AXIS RESISTIVITIES FROM A RANDOM AND A TEXTURED Ti₂AlC-TYPE FILM

1. Data and task

Model system: polycrystalline film of Ti₂AlC type, grains taken as uniaxial conductors. All readings are made for the exercise and rounded as data are; they are no properties of Ti₂AlC.

Film 1: equiaxed grains of diameter 20 nm, random orientation.
  sheet resistance R₁ = 1.03 ± 0.01 Ω
  thickness t₁ = 400 ± 2 nm

Film 2: same compound, every c axis along the film normal.
  sheet resistance R₂ = 1.20 ± 0.01 Ω
  thickness t₂ = 250 ± 2 nm

The ± values are standard uncertainties of independent readings. One gauge measured both thicknesses. Its scale has a further standard uncertainty of 1 %, common to both films.

Wanted: the resistivity ρa in the basal plane of a grain, the resistivity ρc along its c axis, the anisotropy k = ρc/ρa, and their uncertainties.

Premises:
– Ohm's law holds locally, with principal conductivities σa, σa, σc, where σa = 1/ρa and σc = 1/ρc.
– Both films have the same σa and σc.
– Grain boundaries add no resistance.
– Film 1 is 20 grain diameters thick and is treated as a homogeneous isotropic medium of conductivity s = 1/ρ.

Unit: 10 Ω nm = 1 µΩ cm.

2. Film 2 gives ρa

The current flows in the film plane, perpendicular to every c axis. A uniform in-plane field E then gives J = σa E in each grain, whatever its azimuth. J is uniform, so current is conserved at every boundary. Hence

  ρa = R₂t₂ = 300 Ω nm.

Film 1 gives the effective value

  ρ = R₁t₁ = 412 Ω nm.

To reach ρc, a relation between ρ, ρa and ρc is needed.

3. Field in one grain

Replace a grain by a sphere of radius b, and all its surroundings by the medium s. Far away the field is E₀. Take E₀ first along a principal axis with conductivity σᵢ; θ′ is the polar angle from that axis.

  inside:  φ = −E r cos θ′
  outside: φ = −E₀ r cos θ′ + p cos θ′/r²

Continuity of φ at r = b:
  p/b³ = E₀ − E.

Continuity of the normal current at r = b:
  σᵢE = s(E₀ + 2p/b³) = s(3E₀ − 2E).

Therefore
  E = gᵢE₀, with gᵢ = 3s/(σᵢ + 2s).

The equations are linear, so a field in a general direction is the sum of its three principal components.

4. Average over orientations

Let the c axis make an angle θ with E₀. The component of the interior field along E₀ is

  E₀(ga sin²θ + gc cos²θ).

Random orientation gives θ the weight ½ sin θ dθ. The mean of cos²θ is 1/3 and that of sin²θ is 2/3. Components perpendicular to E₀ average to zero over azimuth.

Self-consistency: the mean field in the grains equals E₀.

  (2ga + gc)/3 = 1
  2s/(σa + 2s) + s/(σc + 2s) = 1

The current then agrees as well: averaging σᵢE = s(3E₀ − 2E) over orientations gives s(3E₀ − 2E₀) = sE₀.

Multiply out:
  2s(σc + 2s) + s(σa + 2s) = (σa + 2s)(σc + 2s)
  2s² − σa s − σaσc = 0.

The product of the roots is −σaσc/2 < 0, so one root is positive:

  s = [σa + √(σa² + 8σaσc)]/4.

For σc → 0, s → σa/2. For every σc > 0, s > σa/2, that is ρ < 2ρa.

5. Inversion

The quadratic is linear in σc:

  σc = s(2s − σa)/σa.

In resistivities:

  ρc = ρ²/(2ρa − ρ).

With r = ρ/ρa:

  k = r²/(2 − r).

A finite positive ρc requires 0 < r < 2. The data give r = 1.37, which is allowed. Then

  ρc = 903 Ω nm,  k = 3.01.

Check: put σa = 1 and σc = 1/k = 0.332 into the self-consistency condition. Its positive root is s = 0.728, equal to 1/r.

6. How errors carry through

Write e₁ and e₂ for the fractional reading errors of the products R₁t₁ and R₂t₂, and γ for the common fractional error of the gauge. To first order

  δ ln ρ = e₁ + γ,  δ ln ρa = e₂ + γ.

Differentiate ln ρc = 2 ln ρ − ln(2ρa − ρ):

  δ ln ρc = A δ ln ρ − B δ ln ρa
  A = (4 − r)/(2 − r),  B = 2/(2 − r).

Since A − B = 1,

  δ ln ρc = A e₁ − B e₂ + γ.

For the anisotropy subtract δ ln ρa and use B + 1 = A:

  δ ln k = A(e₁ − e₂).

The gauge error cancels in k and enters ρc with weight one. The reading errors are multiplied. For isotropic grains r = 1 and A = 3; as r → 2, A and B diverge.

With standard uncertainties u₁, u₂, u_g of e₁, e₂, γ, all three independent:

  var(ln ρa) = u₂² + u_g²
  var(ln ρc) = A²u₁² + B²u₂² + u_g²
  cov(ln ρa, ln ρc) = u_g² − B u₂²
  var(ln k) = A²(u₁² + u₂²)

7. Numbers for the errors

Each reading error combines resistance and thickness in quadrature:

  u₁ = √[(δR₁/R₁)² + (δt₁/t₁)²] = 1.09 %
  u₂ = √[(δR₂/R₂)² + (δt₂/t₂)²] = 1.16 %

Factors: A = 4.19, B = 3.19.

Contributions to the fractional uncertainty of ρc:
  film 1, A u₁: 4.58 %
  film 2, B u₂: 3.69 %
  gauge, u_g: 1 %
  sum in quadrature: 5.96 %

Film 1 contributes most. If the gauge error were wrongly taken as independent for the two films, its contribution would be u_g√(A² + B²) = 5.27 % instead of 1 %.

Inferred parameters:
  ρa = 300 ± 5 Ω nm
  ρc = 903 ± 54 Ω nm
  k = 3.01 ± 0.20

The correlation coefficient of ln ρa and ln ρc is −0.36. It is negative: a reading of film 2 that is too high raises ρa and lowers ρc. The common gauge error acts the other way, but here it is the weaker term.

8. Beyond first order

Put y = ln r. Then d ln k/dy = A, and

  dA/dy = 2r/(2 − r)² > 0.

So d²k/dy² = k(A² + dA/dy) > 0: k is convex in y. Equal steps up and down in ln r give a longer upper arm in k.

The standard uncertainty of ln r is u_r = √(u₁² + u₂²) = 1.59 %. Since k increases with r, the ends r exp(±u_r) map onto the ends of the k interval:

  k from 2.82 to 3.22
  upper arm 0.210, lower arm 0.192.

The boundary r = 2 lies 24 standard uncertainties of ln r above the data. The isotropic value k = 1, where r = 1, lies 20 below them.

9. Where to spend further readings

Let film 1 be read n₁ times and film 2 n₂ times, each time in both resistance and thickness, with independent reading errors. The reading part of var(ln ρc) becomes

  a²/n₁ + b²/n₂, with a = A u₁, b = B u₂.

For fixed n = n₁ + n₂ the derivative vanishes when a²/n₁² = b²/n₂²:

  n₁/n₂ = a/b = 1.24.

The second derivative is positive, so this is the minimum, with value (a + b)²/n. The gauge part u_g² stays.

Target: a fractional uncertainty u* = 3 % for ρc. It needs

  n ≥ (a + b)²/(u*² − u_g²) = 8.54.

Nine readings meet this bound. Five on film 1 and four on film 2 give 2.93 %, which reaches the target.

10. What the data say without self-consistency

Drop the spherical grains and the replaced surroundings. Keep local Ohm's law, statistical isotropy and boundaries without resistance. Two minimum principles remain.

Dirichlet: for a given mean field, the true field minimises the dissipation among curl-free fields. A uniform trial field gives
  s ≤ (2σa + σc)/3.

Thomson: for a given mean current, the true current minimises the dissipation among divergence-free currents. A uniform trial current gives
  ρ ≤ (2ρa + ρc)/3.

Solve both for ρc. For r < 3/2, which the data satisfy,

  3ρ − 2ρa ≤ ρc ≤ ρρa/(3ρa − 2ρ).

At the central data: from 636 to 1630 Ω nm.

The self-consistent ρc lies inside for every such r, because

  k − (3r − 2) = 4(r − 1)²/(2 − r) ≥ 0
  1/k − (3/r − 2) = 2(r − 1)²/r² ≥ 0.

The self-consistent k = r²/(2 − r) is compared with its lower bound 3r − 2 and its upper bound r/(3 − 2r), all as functions of r alone. The three curves meet at r = 1 and separate as r grows, the upper bound rising most steeply. At the central data, r = 1.37 (vertical line), the bracket runs from k = 2.12 to k = 5.42, with the self-consistent value 3.01 nearer to its lower end.

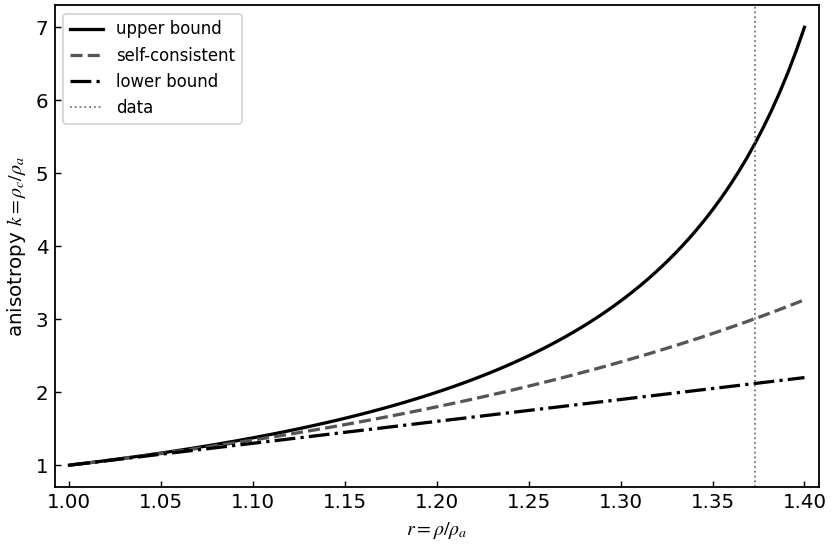

Both distances from the self-consistent ρc to the ends of this bracket exceed its standard uncertainty of 54 Ω nm. The quoted uncertainty of ρc therefore covers the errors of the data, under the premise of self-consistency; without that premise, the two inequalities at the central data exclude every ρc outside the bracket.